COHSEX electron gas: density and screening from band data

1. Problem

Take a homogeneous, spin-unpolarised electron gas at zero temperature as a model of the valence electrons of magnesium. Hartree atomic units are used unless a unit is shown: energy 27.211 eV, velocity 2188 km/s, length one bohr. The positive background cancels the Hartree potential, which fixes the energy zero:

E(k) = k²/2 + Σ(k).

Σ is the static COHSEX self-energy with the screened interaction W(q) = 4π/(q² + ks²). The Fermi wave number kF and the screening wave number ks are unknown.

The following results of such a calculation are made for the exercise and rounded. The standard errors σ_D, σ_B, σ_u are independent.

Depth of the band bottom: D = −E(0) = 14.83 ± 0.02 eV
Occupied width: B = E(kF) − E(0) = 7.53 ± 0.02 eV
Fermi velocity: u = dE/dk at kF = 1660 ± 10 km/s

Find kF and ks with their errors. Decide whether the screening was built from the free-electron band or, self-consistently, from the COHSEX band.

2. Forward model

Write the dynamic interaction as the bare one, v, plus poles at Ωⱼ with real amplitudes Vⱼ:

W(r,r′,ω) = v + ∑ⱼ 2Ωⱼ Vⱼ(r)Vⱼ(r′)/(ω² − Ωⱼ²).

For orbitals φₙ with energies εₙ, the poles of G and of W give the two terms of the GW self-energy:

Σ(r,r′,ω) = −∑_occ φₙ(r)φₙ*(r′) W(r,r′,ω − εₙ) + ∑ₙ∑ⱼ φₙ(r)φₙ*(r′) Vⱼ(r)Vⱼ(r′)/(ω − εₙ − Ωⱼ).

COHSEX is defined by setting ω − εₙ = 0 in both. Use completeness of the φₙ and W(0) − v = −2∑ⱼ VⱼVⱼ/Ωⱼ. With ρ the density matrix of one spin, the screened exchange and the Coulomb hole are

Σ_SEX = −ρ(r,r′) W(r,r′,0),
Σ_COH = ½ δ(r − r′) [W − v](r,r,0).

Here W − v = (exp(−ks r) − 1)/r at separation r, which tends to −ks as r → 0. Hence, for all k,

Σ_COH = −ks/2.   (1)

Screened exchange is the convolution of W with the Fermi sphere. Integrating over angles,

Σ_SEX(k) = −∫_{p<kF} d³p/(2π)³ W(|k − p|) = −(1/(2πk)) ∫₀^kF p Λ(p) dp,
Λ(p) = ln[((p + k)² + ks²)/((p − k)² + ks²)].

Integrate by parts, with (p² − k² + ks²)/2 as the antiderivative of p:

Σ_SEX(k) = −(1/π){kF + (kF² − k² + ks²) Λ(kF)/(4k) − ks [arctan((kF + k)/ks) + arctan((kF − k)/ks)]}.   (2)

As k → 0,

Σ_SEX(0) = −(2/π)[kF − ks arctan(kF/ks)].   (3)

For the slope, move the gradient of the convolution onto the occupation step. An integral over the Fermi surface remains. With t the cosine of the angle between k and p, A = k² + kF² + ks² and C = 2k kF,

dΣ/dk = (kF²/π) ∫₋₁¹ t dt/(A − Ct) = (2kF²C/π) ∫₀¹ t² dt/(A² − C²t²).   (4)

For k > 0 this is positive and decreases as ks grows. So E(k) rises with k, and the lowest states fill the sphere that was put in. At fixed W the density matrix is already self-consistent; what remains to iterate is ks.

Put x = ks/kF and L = ln(1 + 4/x²). Equations (1) to (4) give

D = kF g(x),   B = kF²/2 + kF f(x),   u = kF + s(x),   (5)

g = x/2 + (2/π)[1 − x arctan(1/x)],
f = (1/π)[1 − 2x arctan(1/x) + x arctan(2/x) − x²L/4],
s = (1/π)[(2 + x²)L/4 − 1].

The slope s of the self-energy at kF is finite for x > 0. As x → 0 it diverges like [ln(2/x) − 1]/π.

The derivatives with respect to x are

g′ = 1/2 − (2/π)[arctan(1/x) − x/(1 + x²)],
f′ = g′ − 1/2 + (1/π)[arctan(2/x) − xL/2],
s′ = (1/π)[xL/2 − 2(2 + x²)/(x(4 + x²))].

3. Inversion

Use D and B, and keep u as a check. Eliminating kF = D/g from (5) leaves one equation for x:

B = D²/(2g²) + D f/g.   (6)

For these data it has a single root, by three steps.

(a) kF f is the integral of (4) from 0 to kF, so f > 0 and f′ < 0.

(b) Since f > 0, a solution has kF < √(2B). It therefore has g > D/√(2B) = 0.733, which exceeds g(0) = 2/π.

(c) g″ = 4/[π(1 + x²)²] > 0, and a convex function increases wherever it lies above its value at 0. The x allowed by (b) thus form a half-line on which g rises without bound. There the right side of (6) falls monotonically from above B to zero.

Numerical solution gives x = 1.329, kF = 0.7216 and ks = 0.9588. The parts of the self-energy follow:

Σ_COH = -13.05 eV,
Σ_SEX(0) = -1.78 eV,
Σ_SEX(kF) = -1.34 eV.

The width B consists of 7.09 eV of kinetic energy and 0.44 eV from screened exchange.

4. Propagation of errors

Work to first order in the data errors. Subscripts 1 and 2 denote ∂/∂kF and ∂/∂ks. From (5), with ∂x/∂kF = −x/kF and ∂x/∂ks = 1/kF:

D₁ = g − xg′ = 2/[π(1 + x²)] = 0.230
D₂ = g′ = 0.395
B₁ = kF + f − xf′ = 0.800
B₂ = f′ = −0.0418
u₁ = 1 − xs′/kF = 1.12
u₂ = s′/kF = −0.0868

Solve δD = D₁δkF + D₂δks and δB = B₁δkF + B₂δks. With Δ = D₁B₂ − D₂B₁ = −0.326,

δkF = (B₂ δD − D₂ δB)/Δ,   δks = (D₁ δB − B₁ δD)/Δ.   (7)

Square and average over the independent errors:

σ²(kF) = (B₂²σ_D² + D₂²σ_B²)/Δ²,
σ²(ks) = (B₁²σ_D² + D₁²σ_B²)/Δ²,
cov(kF,ks) = −(B₁B₂σ_D² + D₁D₂σ_B²)/Δ².

The larger share of σ²(kF) comes from the width, and that of σ²(ks) from the depth. The results are

kF = 0.7216 ± 0.0009,   ks = 0.9588 ± 0.0019,

with correlation coefficient −0.17. Any derived quantity Q with δQ = a δkF + b δks has

σ²(Q) = a²σ²(kF) + b²σ²(ks) + 2ab cov(kF,ks).   (8)

The density parameter rs = (9π/4)^(1/3)/kF has a = −rs/kF and b = 0, so

rs = 2.659 ± 0.003.

The model's density is n = kF³/(3π²) = 8.57 × 10²² cm⁻³, with relative error 3σ(kF)/kF = 0.37 %.

Check: (5), and (8) with a = u₁ and b = u₂, predict u = 1658 ± 2 km/s. The unused datum agrees within its standard error.

5. Which band did the screening?

Thomas-Fermi screening sets ks² = 4πN. Here N = kF²/(π²w) is the density of states, for both spins, of a band with Fermi velocity w. The free-electron band has w = kF; self-consistency requires w = u. Define

η_free = πks²/(4kF),   η_sc = πks²u/(4kF²).

The ratio belonging to the prescription that was used must equal 1. Their variations are

δ ln η_free = 2δks/ks − δkF/kF,
δ ln η_sc = 2δks/ks − 2δkF/kF + δu/u.

In η_sc take the datum for u. It is independent of D and B, so (σ_u/u)² adds to the variance (8) of ln η_sc. Then

η_free = 1.001 ± 0.004,   η_sc = 1.052 ± 0.008.

η_free equals 1 within one standard error, while η_sc misses 1 by more than five. The data select free-electron screening. They were in fact generated with that screening and an assumed rs = 2.66, which the inversion recovers within its error.

6. Why the depth is needed

The constant (1) cancels in B and u, so these two see ks through screened exchange alone. Use them in place of D and B, linearising at the same point. With Δ_u = B₁u₂ − B₂u₁ = −0.0228,

δks = (B₁ δu − u₁ δB)/Δ_u,
σ(ks) = √(B₁²σ_u² + u₁²σ_B²)/|Δ_u| = 0.16.

This is 87 times the earlier error, or 17 % of ks. At given kF and u the two prescriptions differ in ks by the factor √(u/kF), that is by 2.5 %. Width and velocity at this precision cannot separate them.

The screening wave number ks is varied in the figure, which shows the kF required by (5) when D, B or u is held at its datum, together with the conditions η_free = 1 and η_sc = 1 (with the datum for u). The curves for B and u almost coincide and so fix ks poorly, whereas the curve for D cuts steeply across them, meeting that for B at ks = 0.9588 and kF = 0.7216. The curve η_free = 1 passes through this point within the errors, while η_sc = 1 passes above it.

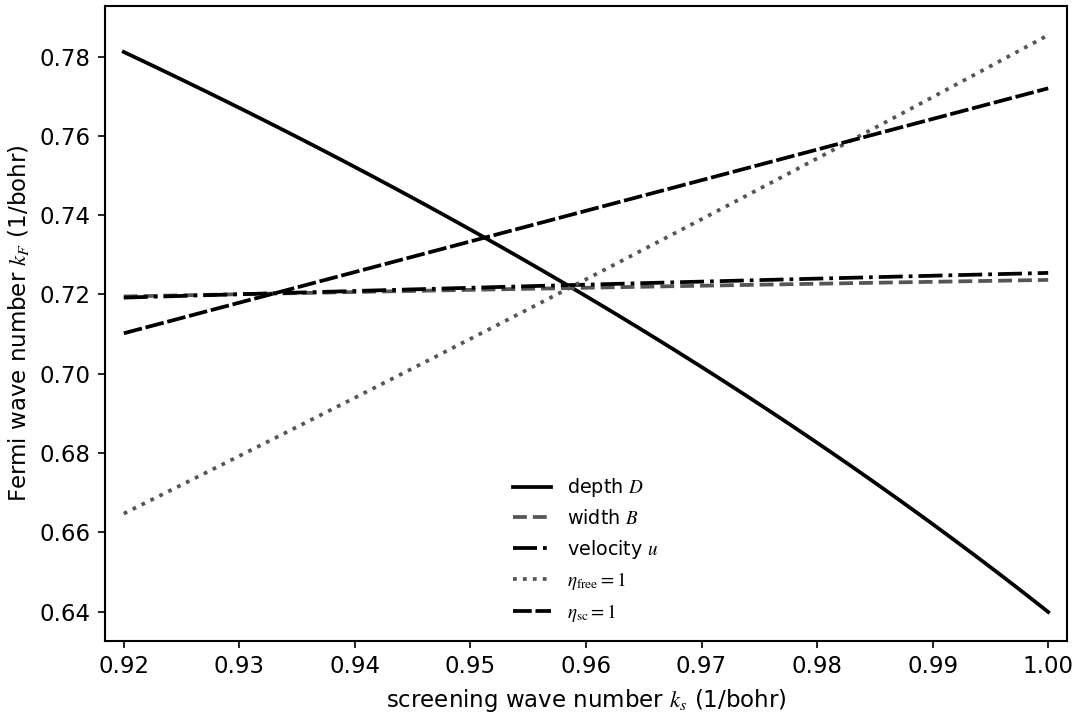

The depth, in turn, depends on the energy zero. An offset of the zero changes D and leaves B and u unchanged. By (7),

δ ln η_sc = −2(B₁/ks + B₂/kF) δD/Δ.

Setting this equal to −ln η_sc gives δD = −0.29 eV, the offset that would bring η_sc to 1. The conclusion of section 5 therefore presupposes an energy zero known to better than 0.29 eV.